One electron moves near two fixed protons, described by one hydrogen 1s function on each; proton repulsion is left out. In this two-function model the antibonding energy is $E=(H_{aa}-H_{ab})/(1-S)$, with energy matrix elements $H_{aa}$, $H_{ab}$ and overlap $S$. As the protons merge, numerator and denominator both vanish as $R^2$, yet $E$ stays finite. The points show what double-precision arithmetic makes of it.

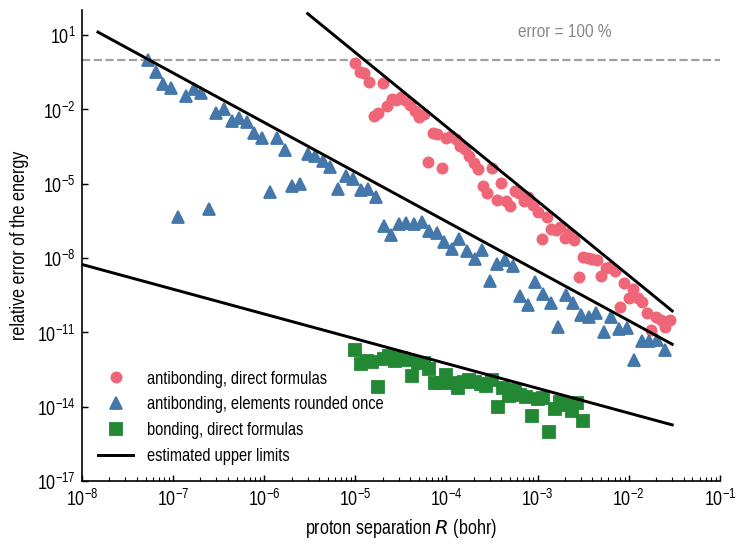

**1. Follow each black line across one decade of $R$. What do the three different drops reveal?**

They count the powers of $1/R$ in the error. Rounding the finished elements leaves an error of fixed size, which division by $1-S\propto R^2$ magnifies: the middle line. The direct formula for $H_{aa}$ also contains cancelling terms of size $1/R$, whose rounding adds one more power: the top line. The bonding energy uses sums, $(H_{aa}+H_{ab})/(1+S)$, so only that last power remains.

**2. Where would the antibonding energy be lost in single precision?**

All the limits are proportional to the rounding unit $u$, which grows from $2^{-53}$ to $2^{-24}$, a factor $2^{29}$. Setting $u/R^3$ or $u/R^2$ constant gives $R\propto u^{1/3}$ or $u^{1/2}$. So read where the upper two lines cross the dashed one, and multiply by $2^{29/3}\approx810$ (top) and $2^{29/2}\approx23\,000$ (middle). The results are about 0.01 and 0.001 bohr. Accurate elements now gain only a factor of about 8 in distance, against about 230 before.

**3. Left of $3\times10^{-6}$ bohr, five blue triangles lie far below their neighbours, and they climb to the right. Why, given that $E\approx\frac12-2R$ hartree?**

The stored numerator and denominator are whole-number multiples of $u$. When the first is exactly half the second, their quotient is exactly $\frac12$. The relative error is then $2R/\frac12=4R$, a rising line; test it on the leftmost of the five. Missing this match by a single $u$ would cost far more than $4R$ here, so the neighbours lie much higher. The accuracy of the five is a coincidence of rounding.